A current that grows as $e^{qV/kT}$ gains a factor of ten for every $(kT/q)\ln 10 \approx 60$ mV at 300 K. Read backwards, this is a rule for voltages: if the rate in front of that exponential falls tenfold while the current must stay the same, the voltage rises by 60 mV. A rate that is exponential in some length therefore gives a voltage that is *linear* in it.

The figure applies this to a model solar cell made of a metal, a thin oxide and p-type silicon. Light supplies electrons at the rate $J_L$, and they leave by tunnelling through the oxide at a rate set by $J_t$. Two dark currents oppose them: holes emitted through the oxide (prefactor $J_{h0}$) and electrons diffusing back into the base (prefactor $J_0$).

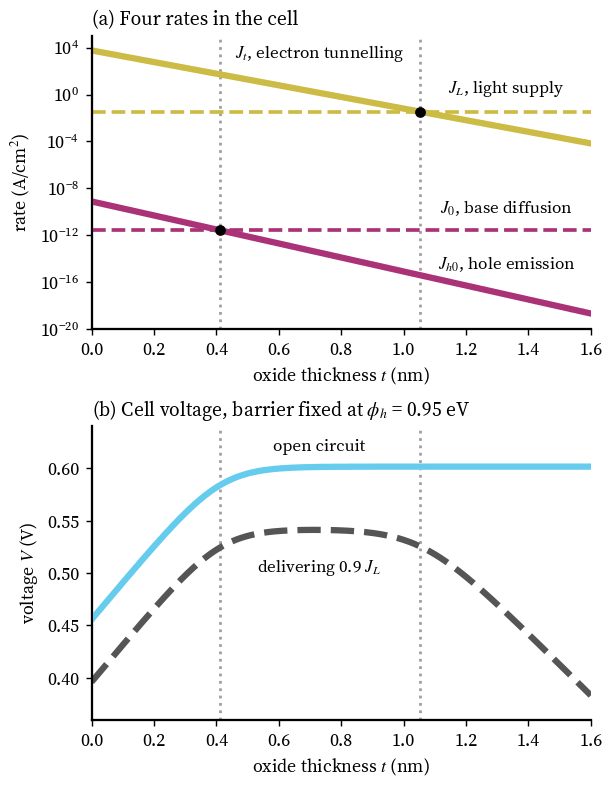

Start with the solid magenta line in (a). It drops from just under $10^{-9}$ to just above $10^{-19}$ A/cm², about 9.6 decades in 1.6 nm, or 6.0 decades per nanometre. While hole emission is the main dark current, the open-circuit voltage should thus climb by

$$6.0 \times 0.060\ \text{V} = 0.36\ \text{V per nm}.$$

Check this against the first 0.2 nm of the blue curve in (b). The climb ends near the left dotted line, where the solid magenta line passes below the dashed one: base diffusion now dominates, and the oxide does not affect $J_0$.

The same rule governs the descent of the grey curve. Here the cell must deliver $0.9J_L$, and beyond the right dotted line tunnelling is slow enough that electrons pile up at the oxide to keep that current flowing. Each decade lost from $J_t$ now *costs* 60 mV. Count the decades on the solid yellow line, predict the slope, and compare it with the grey curve between 1.4 and 1.6 nm. The blue curve stays level there because at open circuit almost no electron current has to cross.

The model keeps the semiconductor barrier fixed. In thick oxides the charge of the waiting electrons would shift it and reduce the output further.

**A new case.** Dim the light tenfold, and let the cell deliver 0.9 of the new, smaller $J_L$. What happens to the grey curve?

In (a), only the dashed yellow line moves, down by one decade. The left crossing stays put. The solid yellow line falls about five decades per nanometre, so the right crossing shifts outwards by 0.2 nm. The plateau sinks by 60 mV, since a tenth of the light balances a tenth of the dark current. At 1.6 nm, however, the voltage hardly changes: the weaker supply costs 60 mV, but pushing a tenth of the current through the oxide saves 60 mV. On that slope, the model's voltage depends on the oxide and not on the brightness of the light.